Two-level model of the inverse-square dose around an electron track

In this model, a straight electron track produces secondaries that leave sideways and deposit all their energy where they stop. When their energy spectrum falls as 1/W² and their range is a power of W, the mean dose falls as 1/r², with a coefficient that does not contain the range constant. Two secondary energies suffice to show this. The model is solved in closed form below, evaluated for a 100 keV track in a model tin-oxide resist, and compared with the continuous law.

Premises and conventions

The track is a straight line with constant speed v, and r is the distance from it. The symbol e² stands for q²/(4πε₀), where q is the elementary charge. The resist holds n formula units per volume, each with Z electrons, and these electrons are treated as free and at rest. The energy E is defined as

E = mv²/2,

where m is the electron rest mass and v is the relativistic speed. With kinetic energy K and γ = 1 + K/(mc²), this gives E = (mc²/2)(1 − 1/γ²). E tends to K when K ≪ mc².

The spectrum follows from a classical Coulomb encounter in which the target electron hardly moves during the passage. At impact parameter b the force component perpendicular to the track is e²γb/(b² + γ²v²t²)^(3/2). Its time integral is the impulse 2e²/(bv). The component along the track is odd in t and integrates to zero, so the secondary leaves sideways. Its energy, taken as nonrelativistic, is

W = (2e²/(bv))²/(2m) = e⁴/(Eb²).

Hence b² = e⁴/(EW), and the area element 2πb |db| becomes

dσ/dW = πe⁴/(EW²).

This spectrum is used for Wa ≤ W ≤ Wb, with Wb ≪ K. A secondary of energy W travels radially over the distance r = kW^p, with k > 0 and p > 0, and deposits all of W at the end. The dose D is the expected energy per unit volume from one track.

The continuous law

Per unit track length, the expected number of secondaries in dW is nZ(dσ/dW)dW. They carry the energy

nZ(dσ/dW)W dW = A dW/W, where A = πnZe⁴/E.

Equal intervals of ln W therefore carry equal energy. The range law gives dW/W = dr/(pr), so the energy deposited between r and r + dr, per unit track length, is A dr/(pr). Division by the ring area 2πr dr gives

D(r) = C/r², where C = A/(2πp) = nZe⁴/(2pE).

This holds for kWa^p ≤ r ≤ kWb^p. The constant k sets the two ends of the interval and drops out of D between them.

The two-level model

One energy level gives one dose and cannot fix an exponent, so two levels are the minimum. Let q = (Wb/Wa)^(1/2) and L = ln q, and choose

W₁ = Wa q^(1/2), W₂ = qW₁.

Each level stands for the energy group from W_j q^(−1/2) to W_j q^(1/2). The two groups join at W₁q^(1/2) and together fill the interval from Wa to Wb. The energy carried by a group, per unit track length, is the integral of A/W over it, which is AL for both. The level is given the same energy, so the number of its secondaries per unit track length is

N_j = AL/W_j.

The upper level has q times fewer secondaries, each with q times more energy.

The secondaries of level j have the range R_j = kW_j^p. Their energy is spread uniformly over the annular cell whose edges are the ranges of the group's limiting energies, R_j q^(−p/2) and R_j q^(p/2). With u = pL, the cell area is

πR_j²(q^p − q^(−p)) = 2πR_j² sinh u.

The dose in the cell is the energy N_jW_j divided by this area:

D_j = AL/(2πR_j² sinh u) = (C/R_j²)(u/sinh u).

The last factor is the same for both levels. Therefore

D₁/D₂ = (R₂/R₁)²,

which is the inverse-square law, obtained from two levels without any limit. The product R_j²D_j = Cu/sinh u contains p and the ratio Wb/Wa, but no k.

Numbers for a model tin-oxide resist

The composition is SnO₂, so Z = 50 + 2 × 8 = 66. The assumed density of formula units is n = 10²² cm⁻³. The range law has the assumed exponent p = 1.5 and an assumed range of 20 nm at the reference energy 1 keV, which fixes k. The assumed spectral limits are Wa = 100 eV and Wb = 1600 eV. The doses below belong to this model.

For K = 100 keV the speed gives E = 76.8 keV. The two constants are

A = 0.0560 eV/nm,
C = 0.00594 eV/nm.

The energy ratio of the levels is q = 4, and u = 2.08.

Level 1
Secondary energy: W₁ = 200 eV
Secondaries per track length: N₁ = 3.88 × 10⁻⁴ nm⁻¹
Range: R₁ = 1.79 nm
Cell: from 0.632 nm to 5.06 nm
Dose: D₁ = 9.80 × 10⁻⁴ eV/nm³

Level 2
Secondary energy: W₂ = 800 eV
Secondaries per track length: N₂ = 9.70 × 10⁻⁵ nm⁻¹
Range: R₂ = 14.3 nm
Cell: from 5.06 nm to 40.5 nm
Dose: D₂ = 1.53 × 10⁻⁵ eV/nm³

The ranges have the ratio R₂/R₁ = 8, and the doses have the ratio D₁/D₂ = 64, its square. The products R₁²D₁ and R₂²D₂ are 0.00314 eV/nm and 0.00314 eV/nm.

Comparison with the continuous law

The common product is smaller than C by the factor u/sinh u = 0.528. This factor comes from averaging over a cell of finite width. The mean of C/r² over cell j is

[∫ (C/r²) 2πr dr]/(2πR_j² sinh u) = 2πCu/(2πR_j² sinh u) = D_j,

because the logarithm of the ratio of the cell edges is u. Each model dose is thus the exact cell mean of the continuous dose.

The two descriptions also agree at a point in each cell. Setting C/r² equal to D_j gives the radius

r_j = R_j (sinh u/u)^(1/2).

The continuous dose decreases steadily across the cell, so it takes its mean value at one radius inside it, and this is r_j. Here r₁ = 2.46 nm and r₂ = 19.7 nm. Assigned to these radii, the two model doses lie on the curve C/r² with its full coefficient.

The stepwise dose of the two-level model is compared with the continuous dose C/r² as a function of r, for K = 100 keV, p = 1.5, spectral limits of 100 eV and 1600 eV, and the resist and range constant given above. In each cell the model dose lies below the continuous dose on the inner side and above it on the outer side, and the two cross at r_j.

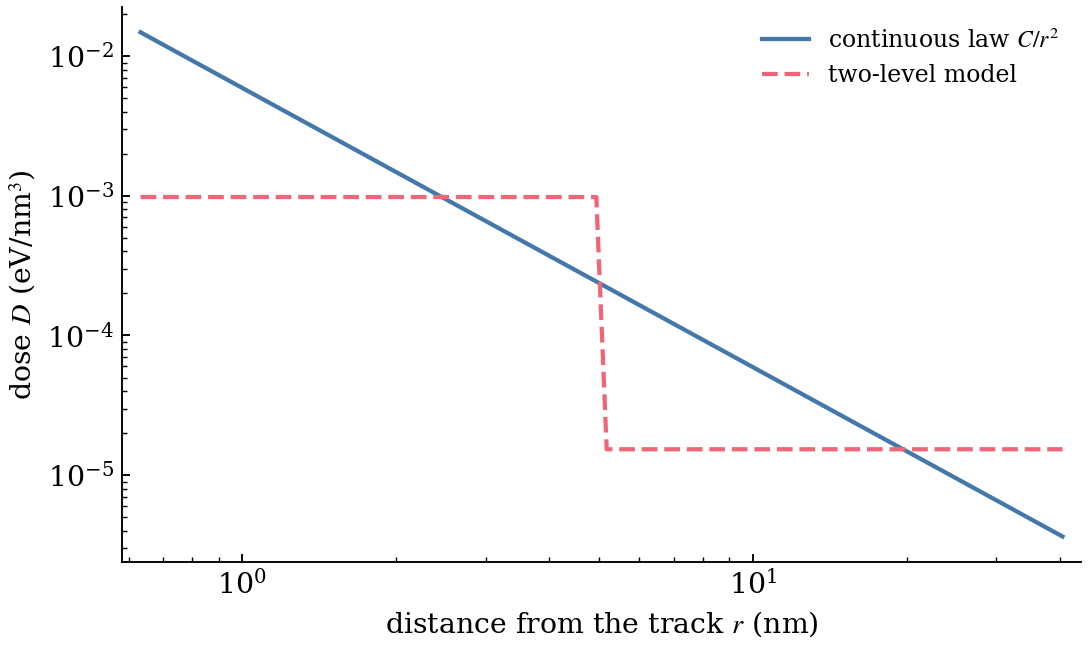

The energy balance agrees as well. The two levels deposit 2AL = A ln(Wb/Wa) per unit track length, which is the integral of A/W from Wa to Wb. Its value is 0.155 eV/nm.

More levels over the same energy interval

Let M levels share the interval from Wa to Wb in equal steps of ln W. The derivation for one cell is unchanged, with u replaced by

u_M = (p/M) ln(Wb/Wa).

For every M the doses at the ranges R_j follow the inverse-square law, with R_j²D_j = Cu_M/sinh u_M. The ratio of this product to C is

M = 2: 0.528
M = 4: 0.840
M = 8: 0.956

As M grows, u_M tends to zero and the ratio tends to 1. Since 1 − u/sinh u approaches u²/6 for small u, doubling M reduces the remaining difference by a factor that tends to 4. The width of each cell tends to zero in this limit, and the model becomes D(r) = nZe⁴/(2pE r²).

What a change of k does

Let k be doubled at fixed p. In the two-level model both ranges double and both cell areas grow fourfold, while the deposited energies stay the same. Level 1 moves from 1.79 nm to 3.58 nm, and its dose drops from 9.80 × 10⁻⁴ eV/nm³ to 2.45 × 10⁻⁴ eV/nm³. The point (R₁, D₁) slides along a curve of constant R²D. At a fixed position the stepwise dose can change, because the cell edges move.

The continuous dose at a fixed radius does not change as long as the radius stays within the range interval. At r = 10 nm the secondaries that stop have the energy 630 eV for the original k and 397 eV for the doubled k. Both values lie between Wa and Wb. The lower energy has more energy carried per unit W, in proportion to 1/W. The width dW that stops in a given ring is smaller, in proportion to W. The two factors cancel, and the dose is C/r² = 5.94 × 10⁻⁵ eV/nm³ in both cases.

The cancellation requires the exponent 2 in the spectrum. For a spectrum nZ dσ/dW = B/W^s, with a constant B, the same steps give

D(r) = [B/(2πp r²)] (r/k)^((2−s)/p).

For s ≠ 2 the dose depends on k and its radial exponent differs from −2. For s = 2 the last factor is 1 and B equals A. In the two-level model this case is the equality N₁W₁ = N₂W₂: both levels deposit the same energy, and the ratio of their doses is the inverse ratio of their cell areas.